Incomplete SWAP in a Zeeman gradient

Two electron spins start in |↑↓⟩, and a square exchange pulse is meant to turn them into |↓↑⟩. With exchange energy J and Zeeman energy difference D, both constant during the pulse, I want to show that the transfer probability is

P(t) = [J²/(J² + D²)] sin²[√(J² + D²) t/(2ħ)],

and that one such pulse therefore cannot complete the swap unless D = 0. I then ask what a second pulse changes.

1. Premises and conventions

I take two dots with one electron each. Each electron stays in one orbital and valley state, so that its spin is its only degree of freedom. The magnetic field B lies along z, and both Zeeman terms are diagonal in the basis ↑, ↓ along z. The exchange is isotropic with J > 0. The evolution is unitary.

The spin operators S₁ and S₂ are dimensionless, with eigenvalues ±1/2 along any axis. The first arrow in a ket belongs to dot 1. The Hamiltonian is

H = E₁ S₁z + E₂ S₂z + J (S₁·S₂ − 1/4), with Eᵢ = gᵢ μB B.

For positive gᵢ, ↑ is the state of higher Zeeman energy. I define

D = E₁ − E₂ = (g₁ − g₂) μB B and Ē = (E₁ + E₂)/2.

The product S₁·S₂ equals −3/4 in the singlet and 1/4 in the triplets. The exchange term alone therefore puts the singlet at −J and the triplets at 0, so J is the singlet-triplet splitting at zero field.

A square pulse means that J jumps from zero to a constant value at time 0 and back to zero at time t. E₁ and E₂ keep their values throughout. Outside the pulse |↑↓⟩ and |↓↑⟩ are eigenstates of H, so their populations do not change there. The pulse alone fixes P.

2. Reduction to two states

The exchange term commutes with the total spin S₁ + S₂, hence with S₁z + S₂z. The Zeeman terms commute with S₁z + S₂z as well. The total z component is conserved, and a state that starts in the span of |↑↓⟩ and |↓↑⟩ stays there.

To find H in this span I write

S₁·S₂ = S₁z S₂z + (S₁⁺S₂⁻ + S₁⁻S₂⁺)/2.

On |↑↓⟩ the first term gives −1/4. In the bracket, S₁⁻S₂⁺ turns |↑↓⟩ into |↓↑⟩, and S₁⁺S₂⁻ gives zero. Hence

J (S₁·S₂ − 1/4)|↑↓⟩ = −(J/2)|↑↓⟩ + (J/2)|↓↑⟩,

and the same holds with the two kets exchanged. The Zeeman energy is (E₁ − E₂)/2 = D/2 in |↑↓⟩ and −D/2 in |↓↑⟩.

I now let τx, τy, τz be the Pauli matrices in the ordered basis |↑↓⟩, |↓↑⟩. The block of H is

H_block = −J/2 + M, M = (D τz + J τx)/2.

The exchange couples the two states with matrix element J/2. The Zeeman difference detunes them by D. The mean Zeeman energy Ē has dropped out.

3. Time evolution

I square M. Since τx² = τz² = 1 and τzτx + τxτz = 0, the cross terms cancel:

M² = (D² + J²)/4 = (Ω/2)², with Ω = √(J² + D²).

Ω is an energy, the splitting between the two eigenvalues ±Ω/2 of M. In the power series of exp(−iMt/ħ), every even power of M is a number and every odd power is a number times M. The even terms sum to a cosine, the odd ones to a sine:

exp(−iMt/ħ) = cos(Ωt/2ħ) − i [(D τz + J τx)/Ω] sin(Ωt/2ħ).

The constant −J/2 in H_block commutes with M and contributes the factor exp(iJt/2ħ). Starting from |↑↓⟩, the amplitudes are

c₁(t) = exp(iJt/2ħ) [cos(Ωt/2ħ) − i (D/Ω) sin(Ωt/2ħ)] on |↑↓⟩,
c₂(t) = −i exp(iJt/2ħ) (J/Ω) sin(Ωt/2ħ) on |↓↑⟩.

The squared modulus of c₂ is the transfer probability:

P(t) = (J²/Ω²) sin²(Ωt/2ħ).

This is the stated result. The matrix is symmetric, so the reverse transfer from |↓↑⟩ to |↑↓⟩ has the same probability.

4. Why one pulse is not enough

The sine squared is at most 1, and it first reaches 1 at

t_m = πħ/Ω.

The largest transfer is therefore

P_m = J²/(J² + D²), and the part left behind is 1 − P_m = D²/(J² + D²).

For finite J, P_m = 1 holds if and only if D = 0. A SWAP gate must take |↑↓⟩ to |↓↑⟩ with probability one, so a single square pulse with D ≠ 0 is not a SWAP. Rotations of either spin about z, before or after the pulse, do not help. They multiply c₂ by a phase and leave P as it is.

Energy conservation gives the same conclusion without solving for the motion. During the pulse H is constant, so ⟨M⟩ is constant too. In |↑↓⟩ it is D/2, in |↓↑⟩ it is −D/2. Full transfer would change a conserved quantity by D.

For D = 0 I check that the pulse of length πħ/J does give a SWAP. Then Ω = J, the cosine vanishes, and the sine is 1. The block of the evolution operator becomes exp(iπ/2)(−i τx) = τx, which exchanges |↑↓⟩ and |↓↑⟩ with no extra phase. The states |↑↑⟩ and |↓↓⟩ have zero exchange energy and acquire the phases exp(−iĒt/ħ) and exp(iĒt/ħ). On all four states the operator is

U = exp[−iĒt(S₁z + S₂z)/ħ] SWAP,

a SWAP followed by the same z rotation of both spins.

5. Does better timing repair the error?

Suppose I ignore D when I set the clock and use t_J = πħ/J. Because Ω > J for D ≠ 0, this is longer than t_m. With x = D/J the transfer becomes

P(t_J) = sin²[(π/2)√(1 + x²)]/(1 + x²).

For small x, √(1 + x²) = 1 + x²/2 + O(x⁴). The argument of the sine is then π/2 + πx²/4 + O(x⁴), so the sine squared is cos²[πx²/4 + O(x⁴)] = 1 − O(x⁴). The prefactor is 1 − x² + O(x⁴). Together,

1 − P(t_J) = x² + O(x⁴).

With the best timing, 1 − P_m = x²/(1 + x²) = x² + O(x⁴). The leading error is the same. It comes from the detuning, and retiming changes it at order x⁴ and beyond.

What does reduce it is a larger ratio J/|D|. If the part left behind may be at most ε, with 0 < ε < 1, then D²/(J² + D²) ≤ ε gives

J ≥ |D| √[(1 − ε)/ε].

6. What a second pulse changes

Now I allow two pulses with the same J, separated by an idle time t_w at J = 0. I first look for a necessary condition. Let X and Z be the expectation values of τx and τz at the end of the first pulse. Conservation of ⟨M⟩ during that pulse gives

D Z + J X = D.

During the idle time the block Hamiltonian is (D/2)τz. It keeps Z and changes X to some X′. If the second pulse is to end in |↓↑⟩, conservation during that pulse requires

D Z + J X′ = −D.

Subtracting, J(X − X′) = 2D. Both X and X′ lie between −1 and 1, so |X − X′| ≤ 2, and complete transfer requires J ≥ |D|.

This condition is also sufficient, which I show by construction. I label the dots so that D > 0, and I take two equal pulses of length t₁. Apart from the factor exp(iJt₁/2ħ), one pulse has the matrix

V = [[a, b], [b, a*]],
a = cos(Ωt₁/2ħ) − i(D/Ω) sin(Ωt₁/2ħ), b = −i(J/Ω) sin(Ωt₁/2ħ).

The idle time contributes the diagonal matrix W with entries exp(−iχ/2) and exp(iχ/2), where χ = D t_w/ħ. The transfer element of the sequence VWV is

b a exp(−iχ/2) + a* b exp(iχ/2) = 2b|a| cos(χ/2 − arg a).

With P = |b|² and |a|² = 1 − P, the probability after both pulses is

P₂ = 4P(1 − P) cos²(χ/2 − arg a).

The factor 4P(1 − P) equals 1 at P = 1/2. So each pulse should do half the transfer:

sin(Ωt₁/2ħ) = Ω/(√2 J), t₁ = (2ħ/Ω) arcsin[Ω/(√2 J)].

The arcsine exists because J ≥ D makes Ω ≤ √2 J. On this branch the cosine is √(J² − D²)/(√2 J), hence

a = [√(J² − D²) − iD]/(√2 J), arg a = −arcsin(D/J).

The squared cosine in P₂ is 1 when χ/2 = arg a + kπ with integer k. The shortest positive idle time has k = 1:

t_w = (2ħ/D)[π − arcsin(D/J)].

At these times P₂ = 1. The obstruction in section 4 thus belongs to the single pulse. Switching J while X is nonzero changes the expectation value of the energy, and this supplies the missing difference D.

J/D is the horizontal axis of the figure, which shows the largest transfer probability for one pulse and for two equal pulses, with the pulse length and the idle time chosen best at each ratio. Below J = D a single pulse does less than half the transfer, and two pulses also remain incomplete. From J = D on, two pulses reach 1, while the curve for one pulse only approaches it.

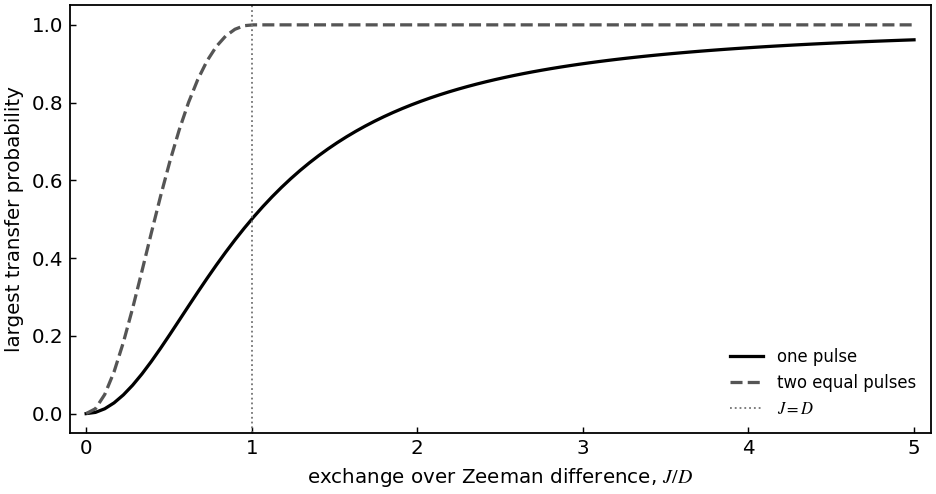

Complete transfer of these populations is still a weaker statement than a SWAP gate. Inserting the times, with b = −i/√2, I find that VWV = i τx. Restoring the exchange phases gives i exp(iJt₁/ħ) τx. Apart from the common z rotation generated by Ē, the sequence is a SWAP if the factor i exp(iJt₁/ħ) equals 1. Otherwise the antiparallel states carry an additional phase relative to the parallel ones.

7. Numerical illustration

I take a model Si-MOS double dot with g₁ − g₂ = 0.001 at B = 1 T. The pulse height is an assumed parameter, J/h = 20 MHz. The results below belong to this model.

The Zeeman difference is D = 5.79 × 10⁻⁸ eV, or D/h = 14.0 MHz. The splitting during the pulse is Ω/h = 24.4 MHz.

Single pulse, timed as if D were zero:
t_J = 25 ns, P(t_J) = 0.594.

Single pulse, best timing:
t_m = 20.5 ns, P_m = 0.671, part left behind 0.329.

To bring the part left behind down to ε = 0.01 with one pulse, this model needs J/h = 139 MHz at the same D.

Two pulses at the original J: here J > D, so the construction of section 6 applies. Each pulse lasts t₁ = 13.6 ns, and the idle time between them is t_w = 53.8 ns. The sequence takes 81.0 ns in total and transfers |↑↓⟩ completely to |↓↑⟩, whereas the best single pulse at this J stops at P_m = 0.671.